OVERLAY FROM FOUR EDGES OF A BAR-IN-BAR TARGET ON POLISHED COPPER: LIMITS AND SCALING
Solution key, 34 marks

QUESTION

A target on a flat, polished copper plate has an outer pair of bars from a first layer and an inner pair from a second layer. One edge is read on each bar. From left to right the edges are x₁, x₂, x₃, x₄, so x₁ and x₄ are outer and x₂ and x₃ are inner. The overlay O is the position of the inner pair's centre minus that of the outer pair's centre, positive towards +x. Its estimator is

M = (x₂ + x₃)/2 − (x₁ + x₄)/2.

Find the response of M to linewidth bias and its standard deviation S. Then find the limiting regimes, leading corrections and crossovers in each parameter, and evaluate them for the target below.

Given: half-distance between inner edges a = 5 µm, half-distance between outer edges d = 10 µm, bar length L = 10 µm, and N = 16 repeated readings. All noise has zero mean, and "noise" means standard deviation.

SOLUTION

A. Signal and linewidth bias (3 marks)

Let the pair centres be cᵢ (inner) and cₒ (outer). A linewidth bias moves the left edge of a pair by −β and the right edge by +β, with separate values βᵢ and βₒ for the two layers:

x₂ = cᵢ − a − βᵢ, x₃ = cᵢ + a + βᵢ,
x₁ = cₒ − d − βₒ, x₄ = cₒ + d + βₒ.

Each half-sum removes its own β, so M = cᵢ − cₒ = O. The two biases need not be equal. It is sufficient that the displacements within each pair be equal and opposite.

B. Independent edge noise (3 marks)

The weights of the four edges in M are −1/2, +1/2, +1/2, −1/2. For independent edges with equal noise σ,

S² = 4 × (1/2)² σ² = σ², hence S = σ.

Each pair centre has variance σ²/2, and the difference of the two centres adds these variances.

C. Dimensional analysis (3 marks)

Let each edge have roughness r with correlation length ξ along the bar. Let one reading, averaged over the bar length, have readout noise τ. Roughness is independent between edges and frozen during the repeats. Readout noise is independent between edges and between repeats, and τ is held fixed when L changes.

The lengths r, τ, L, ξ give three ratios, and N is a pure number. Since M is linear in the edge displacements, multiplying r and τ by one factor at fixed L and ξ multiplies S by that factor. The ratio r/ξ therefore drops out:

S = r Φ(L/ξ, τ/r, N).

The distances a and d do not enter, because the weights in B do not contain them.

D. Common and unequal noise (5 marks)

Common shift. Let all four edges also share a random shift of noise κ, independent of the edge noise σ. The weights sum to zero, so S = σ for every κ. A single edge scatters by s = √(σ² + κ²). With k = κ/σ,

S/s = 1/√(1 + k²),
k ≪ 1: S/s ≈ 1 − k²/2,
k ≫ 1: S/s ≈ (1/k)(1 − 1/(2k²)).

The leading forms 1 and 1/k meet at k = 1. There S/s = 1/√2.

Unequal layers. If the inner edges have noise σᵢ and the outer edges σₒ, all independent, then

S = √((σᵢ² + σₒ²)/2).

With t = σₒ/σᵢ,

t ≪ 1: S ≈ (σᵢ/√2)(1 + t²/2),
t ≫ 1: S ≈ (σₒ/√2)(1 + 1/(2t²)).

The leading forms meet at t = 1, where S = σᵢ. At t = 3 the full expression gives S = √5 σᵢ. The noisier layer thus sets S at large t, and a perfect inner layer would still leave σₒ/√2. The parts below take equal layers.

E. Bar length (5 marks)

Take the roughness correlation at separation y − y′ as r² exp(−|y − y′|/ξ). The edge position averaged over the bar has variance

(r²/L²) ∫₀ᴸ∫₀ᴸ exp(−|y − y′|/ξ) dy dy′ = (2r²/L²) ∫₀ᴸ (L − q) exp(−q/ξ) dq = r² G(u),

where q = |y − y′|, u = L/ξ and

G(u) = 2(u − 1 + e^(−u))/u².

Short bar, u ≪ 1: G ≈ 1 − u/3, so the averaged roughness f = r√G is f ≈ r(1 − u/6).
Long bar, u ≫ 1: G ≈ (2/u)(1 − 1/u), so f ≈ r√(2/u) (1 − 1/(2u)).

The leading forms r and r√(2/u) meet at u = 2, that is at L = 2ξ. A short bar gains nothing at leading order from its length. For a long bar f falls as L^(−1/2).

Numbers. With assumed r = 1.5 nm and assumed ξ = 20 nm, the crossover length is 40 nm and the target has u = 500. It lies on the long-bar side. The leading form gives 0.09487 nm, the corrected form 0.09477 nm, and the full expression f = 0.09477 nm.

F. Number of repeats (5 marks)

Averaging N readings reduces the readout variance to τ²/N and leaves the frozen roughness unchanged. By part B,

S = √(f² + τ²/N).

The two terms are equal at N₀ = τ²/f². Then

N ≪ N₀: S ≈ (τ/√N)(1 + N/(2N₀)),
N ≫ N₀: S ≈ f(1 + N₀/(2N)).

The first regime needs N₀ ≫ 1, since N is at least 1. At N = N₀ the noise is √2 f.

To bring S within a fraction ε of its floor f, set √(1 + N₀/N) ≤ 1 + ε. This gives

N ≥ N₀/((1 + ε)² − 1).

Numbers. With assumed τ = 0.5 nm, N₀ = 27.8. The given N = 16 lies below it, so readout noise contributes the larger variance. The full expression gives S = 0.157 nm, while the small-N form with its correction gives 0.161 nm. For ε = 0.1 the smallest whole number of repeats is 133.

The overlay noise S first follows τ/√N closely, then bends away and levels off at the roughness floor f, with the two leading forms crossing at N₀. The plot shows S against N on logarithmic axes, with r = 1.5 nm, ξ = 20 nm, L = 10 µm and τ = 0.5 nm held fixed.

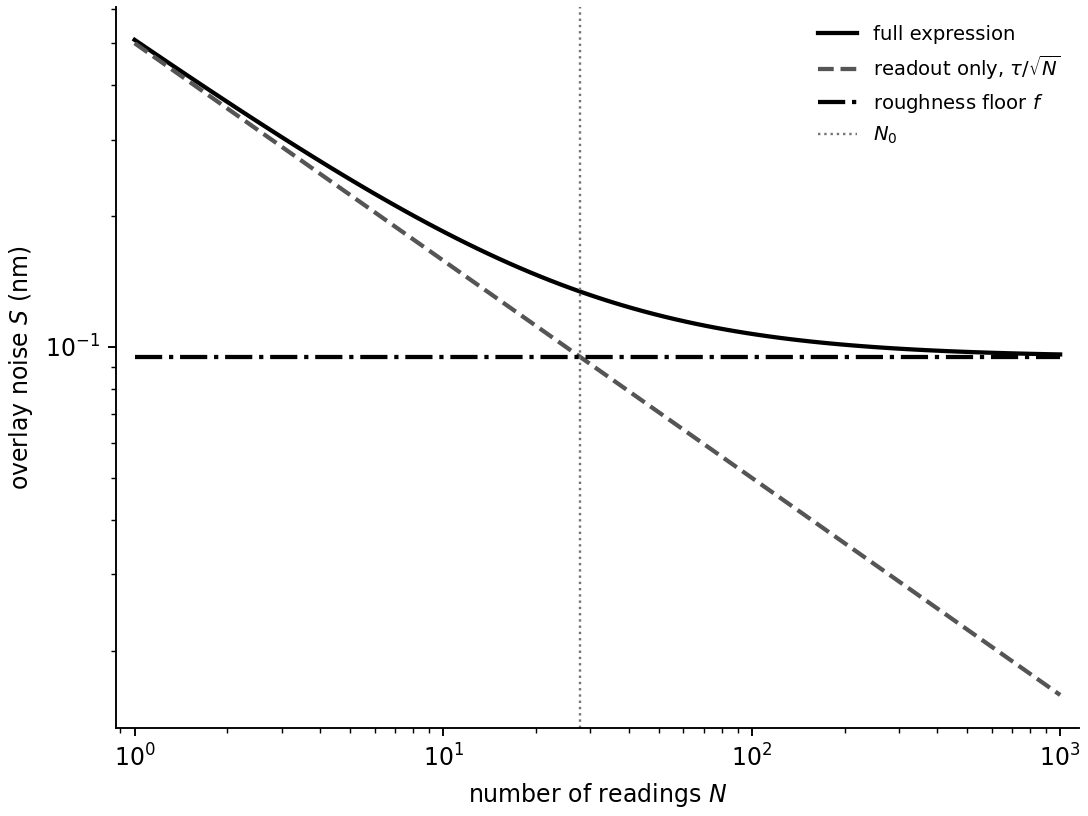

Common shift in the same model. For a single reading, N = 1, the independent edge noise is σ = √(f² + τ²) = 0.509 nm. An assumed common shift κ = 2 nm makes one edge scatter by 2.06 nm, while S stays at 0.509 nm.

G. Bias that is not mirror-symmetric (4 marks)

Let the right inner edge move by βᵢ + δ while the left inner edge moves by −βᵢ. Then M = O + δ/2. The same imbalance in the outer pair would give O − δ/2. The root-mean-square error about O is

E = √(S² + δ²/4).

|δ| ≪ 2S: E ≈ S(1 + δ²/(8S²)),
|δ| ≫ 2S: E ≈ (|δ|/2)(1 + 2S²/δ²).

The crossover is |δ| = 2S. Repeats lower S but do not change δ, so E tends to √(f² + δ²/4) as N grows.

Numbers. The crossover is 0.314 nm. An assumed δ = 0.2 nm lies below it and gives E = 0.186 nm. With unlimited repeats E would tend to 0.138 nm.

H. Heating of the copper (6 marks)

Premises: the plate expands freely and isotropically, the bars follow its surface, and the linear expansion coefficient is constant at α = 16.5 ppm/K (compiled value at 293 K, Kaye and Laby Online, NPL).

Uniform heating by ΔT. Apart from a common shift, every edge coordinate is multiplied by 1 + αΔT. Hence M changes by αΔT·O, in proportion to the overlay itself. This equals S in size at

|O| = O₀ = S/(α|ΔT|).

For a given ΔT = 1 K and O = 5 nm the change is 8.25 × 10⁻⁵ nm. The crossover is O₀ = 9.51 µm. The edge order x₁ < x₂ < x₃ < x₄ requires |O| < d − a = 5 µm, which is smaller than O₀. At this ΔT the change therefore stays below S for every overlay that keeps the edges in order.

Linear temperature profile. Let the temperature change be gx with x = 0 at the target centre, and let O = 0. The displacement

u_x = αg(x² − y² − z²)/2, u_y = αgxy, u_z = αgxz

has all three normal strains equal to αgx and no shear strain, so it is the free expansion without stress. The edges lie at z = 0. All bars have the same length and are centred at y = 0, so the average of the y² term is equal on the four edges and cancels. A rigid translation cancels too, and a small rotation about z averages to zero along each bar. What remains is

ΔM = αg(a² − d²)/2.

For g > 0 the outer pair's centre moves further towards +x, so ΔM is negative. With gap w = d − a, the limits are

a ≪ d: |ΔM| = (α|g|d²/2)(1 − a²/d²),
w ≪ d: |ΔM| = α|g|wd(1 − w/(2d)).

Both forms are identities; the second factor becomes a small correction in the regime named. The leading forms meet at w = d/2, which is the geometry of this target. For a = d/2, |ΔM| = 3α|g|d²/8. It reaches S at

d₀ = √(8S/(3α|g|)).

For a given g = 10 K/mm, ΔM = −0.00619 nm. At fixed S and fixed a/d the crossover is d₀ = 50.4 µm. The target's d is smaller, so its gradient error is below the noise.

I. Crossovers for the model target

Parameter: crossover; value in the model; position of the target
Bar length L: 2ξ; 40 nm; above
Repeats N: τ²/f²; 27.8; below
Bias imbalance δ: 2S; 0.314 nm; below
Overlay under uniform heating: S/(α|ΔT|); 9.51 µm; below
Outer half-distance d under a gradient: √(8S/(3α|g|)); 50.4 µm; below

These values rest on the assumed r, ξ, τ and δ where those enter. They describe the model target. Its overlay noise at N = 16 is S = 0.157 nm, equal to the noise of one averaged edge.